# Temperature span of a caloric cooler with imperfect heat switches

**Student:** A gadolinium plate warms by some step $D$ when I magnetise it and cools by $D$ when I remove the field. Can I not hold a temperature difference $D$ between my hot and cold sides?

**Lecturer:** Not if the open contacts leak. Let us fix the premises first.

- The plate has one uniform temperature $T$. It sits between a cold reservoir at $T_c$ and a hot reservoir at $T_h$. The span is $S=T_h-T_c\ge 0$.
- Magnetising the plate drives it against the hot contact. Removing the field drives it against the cold contact. A closed contact has conductance $K_{on}$, an open one $K_{off}$, with $K_{on}>K_{off}>0$. Both sides have the same pair of values.
- The two halves of the cycle last equally long, $t_h$ each.
- The field steps are instantaneous, adiabatic and reversible. The contacts store no heat and their motion dissipates none.
- The step $D>0$ is the difference between the plate temperatures just after and just before magnetisation. Demagnetisation undoes it.

I shall write
$$K=K_{on}+K_{off},\qquad r=\frac{K_{on}}{K_{off}},\qquad \rho=\frac{K_{on}-K_{off}}{K}=\frac{r-1}{r+1}.$$
Cooling power $\dot Q_c$ means the heat leaving the cold reservoir per unit time, averaged over a full cycle.

## Two plate temperatures

**Student:** The plate temperature drifts while heat flows. How can you avoid a differential equation?

**Lecturer:** By taking the fast limit first. In one half the drift is the integral of heat flow divided by heat capacity. With bounded flow and a heat capacity bounded away from zero, it vanishes as $t_h\to0$. The plate then has temperature $T_1$ throughout the magnetised half and $T_2$ throughout the demagnetised half, with
$$T_1-T_2=D.$$
The heat flows *into* the plate in the two halves are
$$J_1=K_{on}(T_h-T_1)+K_{off}(T_c-T_1),$$
$$J_2=K_{on}(T_c-T_2)+K_{off}(T_h-T_2).$$

**Student:** That gives one equation for two temperatures. I suppose the second is $J_1+J_2=0$, since the plate returns to its initial state?

**Lecturer:** The first law does not give you that, because the magnet does work on the plate. Over a cycle, heat in plus work in is zero. Use entropy instead. It is a function of state, so it returns to its initial value, and the reversible adiabatic field steps leave it unchanged. The heat flows must therefore satisfy
$$\frac{J_1}{T_1}+\frac{J_2}{T_2}=0. \tag{1}$$

**Student:** Then my simpler balance is wrong.

**Lecturer:** It is the leading term for a small step, and we can bound what it omits. From (1), $J_2=-J_1T_2/T_1$, so
$$J_1+J_2=J_1\left(1-\frac{T_2}{T_1}\right)=\frac{J_1D}{T_1}. \tag{2}$$
Adding the definitions of $J_1$ and $J_2$ gives
$$J_1+J_2=K(T_h+T_c-T_1-T_2). \tag{3}$$
Subtracting them gives
$$J_2-J_1=K(T_1-T_2)-(K_{on}-K_{off})S=K(D-\rho S).$$
Take $0\le S\le D$. Since $\rho<1$, the right side is positive. By (1) the two flows have opposite signs, so $J_2>0>J_1$ and $|J_1|<K(D-\rho S)\le KD$. Now define
$$\delta=\frac{|J_1|D}{KT_1},\qquad 0<\delta<\frac{D^2}{T_1}.$$
Equations (2) and (3) combine into
$$T_1+T_2=T_h+T_c+\delta. \tag{4}$$
The plate runs warmer than the simple balance predicts, but $\delta/D<D/T_1$. This ratio vanishes when the step becomes small compared with the absolute temperature.

## Cooling power

**Student:** Now I would multiply $K_{on}$ by the temperature difference at the cold contact.

**Lecturer:** That covers half the cycle. In the other half the cold contact is open and heat leaks back from the warm plate. Both halves enter the average:
$$\dot Q_c=\frac12\left[K_{on}(T_c-T_2)+K_{off}(T_c-T_1)\right].$$
From (4) and $T_1-T_2=D$,
$$T_1=\frac{T_h+T_c+\delta+D}{2},\qquad T_2=\frac{T_h+T_c+\delta-D}{2},$$
and therefore
$$T_c-T_2=\frac{D-S-\delta}{2},\qquad T_c-T_1=-\frac{D+S+\delta}{2}.$$
Insert these:
$$\dot Q_c=\frac{(K_{on}-K_{off})D-(K_{on}+K_{off})S}{4}-\frac{K\delta}{4}. \tag{5}$$
To leading order in $D/T_c$, with $S/D$ held fixed, the last term drops out:
$$\boxed{\dot Q_c=\frac{(K_{on}-K_{off})D-(K_{on}+K_{off})(T_h-T_c)}{4}} \tag{6}$$

**Student:** Why a quarter? I count one factor of one half, from the duty cycle.

**Lecturer:** The other comes from the step. The plate swings about the mean of the reservoir temperatures, so at zero span it lies $D/2$ below the cold reservoir, not $D$.

## The largest span

**Student:** So I set the cooling power to zero.

**Lecturer:** Yes. Equation (6) decreases with $S$, and non-negative cooling requires
$$\boxed{S\le S_0=D\,\frac{K_{on}-K_{off}}{K_{on}+K_{off}}=D\,\frac{r-1}{r+1}} \tag{7}$$
As $r\to1$ the span vanishes. As $r\to\infty$ it tends to $D$. Solving (7) for the switch ratio gives the requirement for a chosen span $S<D$:
$$r\ge\frac{D+S}{D-S}.$$

**Student:** You dropped a term. Could it push the span above your limit?

**Lecturer:** No. The dropped term in (5) is negative, so it lowers the cooling power. We can also find the fast-cycle span without expanding in $D/T_c$. Put $\varepsilon=K_{off}/K=1/(r+1)$. Zero cooling power means
$$(1-\varepsilon)(T_c-T_2)+\varepsilon(T_c-T_1)=0,$$
so
$$T_2=T_c-\varepsilon D,\qquad T_1=T_c+(1-\varepsilon)D.$$
Substitution into the heat flows gives
$$J_1=K(1-\varepsilon)(S-D),\qquad J_2=K\varepsilon(S+D).$$
Multiply (1) by $T_1T_2/K$ and collect the terms in $S$:
$$S\left[(1-\varepsilon)T_2+\varepsilon T_1\right]=D\left[(1-\varepsilon)T_2-\varepsilon T_1\right].$$
The left bracket equals $T_c$. The right bracket equals $(1-2\varepsilon)T_c-2\varepsilon(1-\varepsilon)D$. Hence
$$S=D\,\frac{r-1}{r+1}-\frac{2r}{(r+1)^2}\frac{D^2}{T_c}. \tag{8}$$
The correction is negative and of second order in $D$.

**Student:** And where has the magnet's work gone?

**Lecturer:** Into the hot reservoir. At zero cooling power the mean work input is
$$P=-\frac{J_1+J_2}{2}=\frac K2\left[(1-2\varepsilon)D-S\right]=\frac{K_{on}K_{off}}{K_{on}+K_{off}}\frac{D^2}{T_c}, \tag{9}$$
where the last step uses (8). This power maintains the span against the leaks.

## Would slower cycling help?

**Student:** Perhaps a slow cycle reaches a larger span.

**Lecturer:** Let us test that at leading order in $D/T_c$, with a constant step $D$ and the same constant heat capacity $C$ in both halves. Let $\bar T=(T_h+T_c)/2$. Write $T=\bar T+u(t)$ in the magnetised half and $T=\bar T-u(t)$ in the demagnetised half, with $t$ restarting at zero each time. Energy balance in the magnetised half reads
$$C\dot u=K_{on}\left(\frac S2-u\right)+K_{off}\left(-\frac S2-u\right)=K\left(\frac{\rho S}{2}-u\right).$$
In the other half,
$$-C\dot u=K_{on}\left(-\frac S2+u\right)+K_{off}\left(\frac S2+u\right),$$
which is the same equation after a change of sign. One function therefore serves both halves.

**Student:** What joins them?

**Lecturer:** The field step. Demagnetisation takes $\bar T+u(t_h)$ to $\bar T-u(0)$, a drop of $D$, so
$$u(0)+u(t_h)=D.$$
Magnetisation gives the same condition. With $\tau=C/K$, the solution is
$$u(t)=\frac{\rho S}{2}+\frac{D-\rho S}{1+e^{-t_h/\tau}}\,e^{-t/\tau}.$$
Two plate temperatures started differently approach each other by the factor $e^{-2t_h/\tau}$ per cycle, so every start leads to this periodic state.

Average $u$ over one half and put $x=t_h/(2\tau)$:
$$\bar u=\frac{\rho S}{2}+\frac{D-\rho S}{2}\,g,\qquad g=\frac{\tanh x}{x}.$$
Here I used $(1-e^{-2x})/(1+e^{-2x})=\tanh x$. The cold reservoir sees $T_c-T=-S/2+u$ through the closed contact and $-S/2-u$ through the open one. Thus
$$\dot Q_c=\frac12\left[(K_{on}-K_{off})\bar u-\frac{KS}{2}\right]=\frac K4\left[\rho gD-(1-\rho^2+\rho^2g)S\right]. \tag{10}$$
As $x\to0$, $g\to1$ and (10) becomes (6). Zero cooling power now gives
$$S_g=\frac{\rho gD}{1-\rho^2+\rho^2g},\qquad \frac{dS_g}{dg}=\frac{\rho(1-\rho^2)D}{(1-\rho^2+\rho^2g)^2}>0. \tag{11}$$
For $x>0$ the slope of $\tanh x$ is $1/\cosh^2x<1$, so $\tanh x<x$ and $g<1$. Therefore $S_g<S_0$ for every finite half-period.

**Student:** So waiting longer does not help?

**Lecturer:** It does not. At fixed span, (10) has the slope $\partial\dot Q_c/\partial g=K\rho(D-\rho S)/4$. This is positive for $S\le D$, so slowing the cycle lowers the cooling power as well as the span.

## A gadolinium plate under a chip package

**Student:** Put numbers in. Suppose the cold reservoir is the lid of a chip package.

**Lecturer:** Hold the lid at the Curie temperature of gadolinium, 293 K (compiled value, Brännvall 2024). For the plate and its magnetically driven contacts I assume $D=$ 3 K, $K_{on}=$ 5 W/K, $K_{off}=$ 0.25 W/K and $C=$ 20 J/K. The results below belong to this model plate.

The switch ratio is $r=$ 20.0. Equation (7) gives the fast-cycle limit
$$S_0=2.714\ \text{K}.$$
Let the hot side be 1 K above the lid. Equation (6) then gives
$$\dot Q_c=2.250\ \text{W}.$$
At this span the cooling power would vanish if the switch ratio fell to $(D+S)/(D-S)=$ 2.00.

**Student:** How much did the small-step approximation cost?

**Lecturer:** Solving (1) numerically together with $T_1-T_2=D$ gives a fast-cycle cooling power of 2.236 W at the same span. Equation (8) lowers the largest span by 0.00279 K, to 2.711 K. At that span the magnet supplies a mean power of 0.00731 W, by (9).

**Student:** And if each half of the cycle lasts 2 s?

**Lecturer:** The relaxation time is $\tau=$ 3.81 s, which gives $g=$ 0.9776. At leading order in $D/T_c$, (10) gives 2.194 W at a span of 1 K, and (11) gives a largest span of 2.703 K. Both lie below their fast-cycle values.

The switch ratio $r$ is varied in the figure through $K_{off}$, with $D=$ 3 K, $K_{on}=$ 5 W/K and $C=$ 20 J/K held fixed, and the curves show the largest span at leading order in $D/T_c$ for a fast cycle and for half-periods of 10 s and 40 s. Each curve rises from zero at $r=1$ towards the step $D$, but the slower the cycle, the larger the switch ratio needed for the same span.

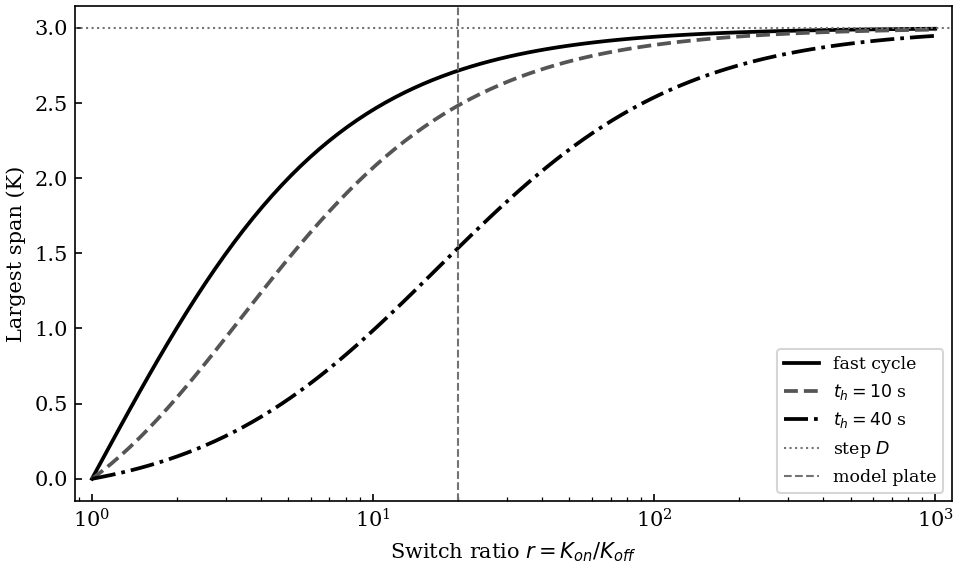

| Model | Cooling power at 1 K span (W) | Largest span (K) |
|---|---:|---:|
| Fast cycle, small step | 2.250 | 2.714 |
| Fast cycle, full entropy balance | 2.236 | 2.711 |
| Finite half-period, small step | 2.194 | 2.703 |

**Student:** So the step of 3 K sets the scale, and the leaking contacts reduce the span to 2.714 K even in the fast, small-step limit.

**Lecturer:** Yes. The factor $(r-1)/(r+1)$ is the price of a contact that still conducts when it is open.